Dear colleague,

When you oxidise a silicon film on SiC until its thickest region is consumed, the thinner regions finish early, and the carbide beneath them oxidises for the remaining time. I show here that a region thinner by a small amount d releases N_Si r d carbon atoms per unit area. N_Si is the number density of atoms in the film, and r is the ratio of the oxide-growth rate on SiC to that on Si, both taken under the oxide thickness that the thickest region produces. I first derive this for general growth laws, then work out r and the result at finite d for a diffusion and reaction model, and finally put in numbers for a trench wall.

Premises

(a) Geometry. A carbon-free silicon film of uniform number density N_Si lies on flat, stoichiometric SiC and carries no initial oxide. Its local thickness h is measured along the surface normal. The greatest thickness is H, and the deficit of a region is d = H − h, with 0 ≤ d < H. Each region is treated as an independent one-dimensional column, without lateral transport of oxidant or mechanical coupling to its neighbours.

(b) Conservation of silicon. Each oxidised silicon atom, whether from the film or from the carbide, stays in its column as one SiO₂ unit. The oxide contains N_ox such units per volume, whatever their origin.

(c) Order of reaction. The oxidation front is sharp. The carbide is inert while silicon covers it and starts to react as soon as that silicon is gone. Each SiC unit oxidised frees one carbon atom from the lattice. I count these atoms as released, wherever they go afterwards.

(d) Kinetics. Temperature and gas composition are constant and the same for all columns. The total oxide thickness x grows as dx/dt = v₁(x) while the front is in silicon, and as dx/dt = v₂(x) once it is in SiC. Both rates are positive, continuously differentiable functions of x, with no further dependence on the history of the column. The crystal face enters through v₂. A thickness means an amount of material per area divided by its number density, and I take the rate laws to hold also for increments smaller than one atomic layer.

I write ∫[p, q] f dx for the integral of f from x = p to x = q.

The time for which the carbide is exposed

A column of thickness h holds N_Si h silicon atoms per area. By (b) it turns into an oxide of thickness βh, where

β = N_Si/N_ox.   (1)

Put X = βH and δ = βd. The thickest column runs out of silicon under an oxide of thickness X, and the thinner column under an oxide of thickness X − δ.

Since dt = dx/v₁ while silicon remains, the thickest column is consumed at the time

t_H = ∫[0, X] dx/v₁(x).   (2)

This is when we stop the oxidation. The thinner column follows the same growth law from the same start until its oxide reaches X − δ. Subtracting its finishing time from t_H gives the time for which its carbide is exposed:

Δt = ∫[X − δ, X] dx/v₁(x).   (3)

The carbon released in that time

During Δt the oxide of the thinner column grows from X − δ to X − δ + y, where y is the thickness of oxide formed from SiC. Now dt = dx/v₂, and the duration must equal (3), so

∫[X − δ, X − δ + y] dx/v₂(x) = ∫[X − δ, X] dx/v₁(x).   (4)

The added oxide contains N_ox y silicon atoms per area, all taken from the carbide. By (c) each of them frees one carbon atom, so the released carbon per area is

N_C = N_ox y.   (5)

Equation (4) is satisfied by y = 0 at δ = 0. The derivative of its left side with respect to y is 1/v₂, which is positive. The implicit function theorem therefore gives a unique solution y(δ) near δ = 0, and by (d) this solution has two continuous derivatives. Differentiating (4) with respect to δ, with the Leibniz rule for the moving limits and y′ = dy/dδ, gives

(y′ − 1)/v₂(X − δ + y) + 1/v₂(X − δ) = 1/v₁(X − δ).   (6)

At δ = 0 all three arguments equal X. The two terms on the left that do not contain y′ cancel, and what remains is

y′(0) = v₂(X)/v₁(X) ≡ r.   (7)

Taylor's theorem then gives y = rδ + O(δ²). Insert this in (5), and use N_ox δ = N_Si d from (1):

N_C = N_Si r d + O(d²).   (8)

This is the result, valid under premises (a) to (d) to first order in d. The thinner column lacks N_Si d silicon atoms per area. In the time that the thickest column takes to oxidise that many atoms, the thinner one oxidises r times as many SiC units. The oxide density has cancelled from the prefactor and enters through the thickness X at which r is evaluated.

Three consequences follow. First, (8) is linear in d, so its average over the surface, written ⟨ ⟩, is

⟨N_C⟩ = N_Si r (H − ⟨h⟩)   (9)

to first order. At a given maximum thickness H, which fixes r for given rate laws, the mean release is thus proportional to the distance from the film's mean thickness to its maximum thickness.

Second, multiplying both rates by one constant leaves (4) unchanged. Slowing both reactions in the same proportion lengthens the process and releases the same carbon, at any d.

Third, suppose you continue for a time τ beyond t_H. This adds τ to the right side of (4). Differentiating with respect to τ at δ = τ = 0 gives ∂y/∂τ = v₂(X), so to first order in d and τ together

N_C = N_Si r d + N_ox v₂(X) τ.   (10)

The second term is the same for every column, including the thickest.

The rate ratio in a diffusion and reaction model

To obtain r I add the premises of the Deal–Grove model. Oxygen molecules have a fixed concentration C* just inside the outer oxide surface. They cross the oxide by quasi-steady diffusion with a constant coefficient D, and they react at the front at a rate per area kCᵢ, where Cᵢ is their concentration there. The constant k is k₁ on silicon and k₂ on SiC, while D and C* are common to both. I take the reactions to be

Si + O₂ → SiO₂,

SiC + (3/2) O₂ → SiO₂ + CO,

and assume that the CO does not affect either rate. One SiO₂ unit then costs one oxygen molecule on silicon and ν = 3/2 molecules on SiC.

In the steady state the diffusive flux J equals the reaction rate, so J = D(C* − Cᵢ)/x = kCᵢ. Eliminating Cᵢ gives

J = DC*/(x + ℓ), with ℓ = D/k.   (11)

The growth rate is J divided by the number of oxygen molecules consumed per volume of oxide, which is N_ox on silicon and νN_ox on SiC. With K = DC*/N_ox, ℓ₁ = D/k₁ and ℓ₂ = D/k₂,

v₁(x) = K/(x + ℓ₁),   v₂(x) = K/[ν(x + ℓ₂)].   (12)

Equation (2) becomes t_H = (X²/2 + ℓ₁X)/K. With the abbreviations L₁ = X + ℓ₁ and L₂ = X + ℓ₂, equation (7) becomes

r = L₁/(νL₂).   (13)

Its derivative with respect to X is (ℓ₂ − ℓ₁)/(νL₂²). From here on I take the carbide to be the less reactive solid, k₂ < k₁, so that ℓ₂ > ℓ₁ and this derivative is positive. The ratio then rises from r₀ = ℓ₁/(νℓ₂) = k₂/(νk₁) at X = 0 towards 1/ν as X → ∞, where diffusion limits both reactions. To first order, a thicker film therefore releases more carbon for the same deficit, and putting the bare-surface ratio r₀ into (8) would underestimate the release.

How small the deficit must be

With the rates (12), both integrals in (4) are elementary. The factor K cancels and leaves

ν[(L₂ − δ)y + y²/2] = δ(L₁ − δ/2),   (14)

where the right side equals KΔt. The non-negative root of this quadratic is

y = √[(L₂ − δ)² + (2δ/ν)(L₁ − δ/2)] − (L₂ − δ).   (15)

Together with (5), this gives the model's release for any d < H.

To find the first correction to (8), put y = rδ + sδ² + O(δ³) into (14). The terms in δ give νL₂r = L₁, which is (13) again. The terms in δ² give

ν(L₂s − r + r²/2) = −1/2.

Solving for s and using 1/(νL₂) = r/L₁ yields s = r[(1 − r/2)/L₂ − 1/(2L₁)]. Hence

N_C = N_Si r d [1 + ε + O(d²)],

ε = βd [(1 − r/2)/L₂ − 1/(2L₁)].   (16)

Because 0 < r < 1 and L₂ > L₁, the first term in the last bracket lies between 0 and 1/L₁. It follows that |ε| < βd/(2L₁). The leading correction is small when the missing oxide thickness βd is small compared with X + ℓ₁.

Numbers for a trench wall

Take amorphous silicon on an a-face trench wall, treated as a plane under premise (a). Let the greatest film thickness be H = 20 nm, and let the thickness vary by 1 nm from peak to valley, so that the thinnest region has d = 1 nm.

For the materials I assume round model values: N_Si = 5 × 10²² cm⁻³ for the amorphous film, N_ox = 2.2 × 10²² cm⁻³, K = 0.5 nm²/s, ℓ₁ = 100 nm, and ℓ₂ = 4000 nm for the a-face. The numbers that follow belong to this model and are not measured properties of a SiC wall.

Equation (1) gives β = 2.27, so the thickest region becomes X = 45.5 nm of oxide after t_H = 1.12 × 10⁴ s. At that thickness the growth rates (12) are v₁ = 0.00344 nm/s and v₂ = 8.24 × 10⁻⁵ nm/s. Their ratio is r = 0.0240, which is 1.44 times the bare-surface ratio r₀ = 0.0167.

The thinnest region runs out of silicon Δt = 656 s before the end. By (8) it releases

N_C = N_Si r d = 1.20 × 10¹⁴ carbon atoms per cm².

The finite-deficit solution (15) gives y = 0.0541 nm and N_C = 1.19 × 10¹⁴ cm⁻². This is 0.73 percent below the first-order value, in agreement with ε = −0.0073 from (16).

The plot below follows the release over the whole range of deficits, with H = 20 nm and the material values held fixed. The finite-deficit solution (15) leaves the origin along the first-order line (8) and bends slowly under it, lying only 15 percent lower as d approaches H. The line drawn with the bare-surface ratio r₀ in place of r underestimates the release at every deficit.

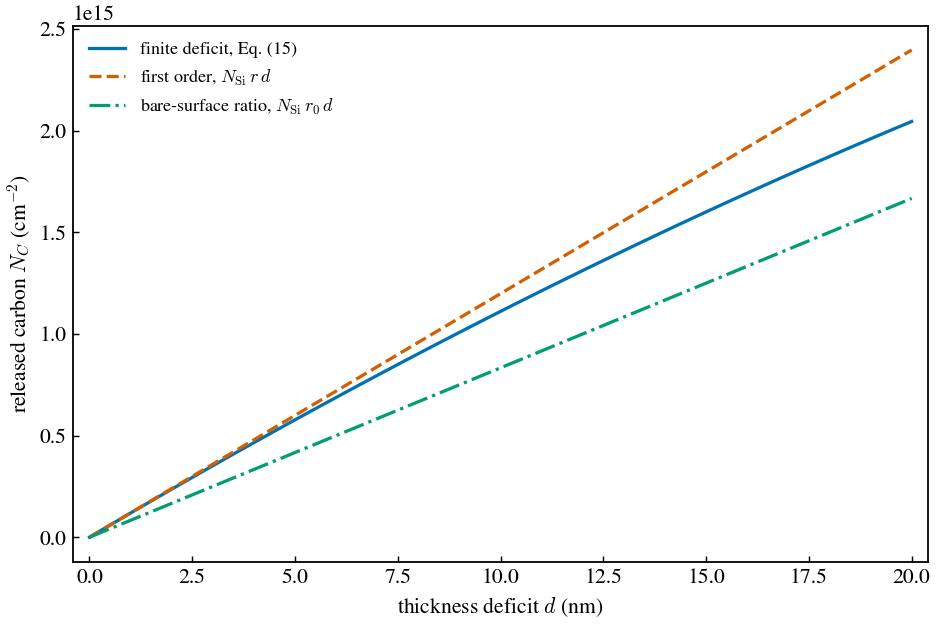

If the deficits are assumed to be spread uniformly between zero and 1 nm, equation (9) gives a mean release over the wall of 5.99 × 10¹³ cm⁻². By (10), running on for τ = 60 s would add 1.09 × 10¹³ cm⁻² everywhere.

Finally, suppose you want no region to release more than 10¹² cm⁻², and you stop at t_H. According to (8), you would have to reduce the product r d by a factor of 120. At the present rate ratio that means a peak-to-valley variation of at most 0.0083 nm, and at the present variation of 1 nm it means a rate ratio of at most 2.0 × 10⁻⁴.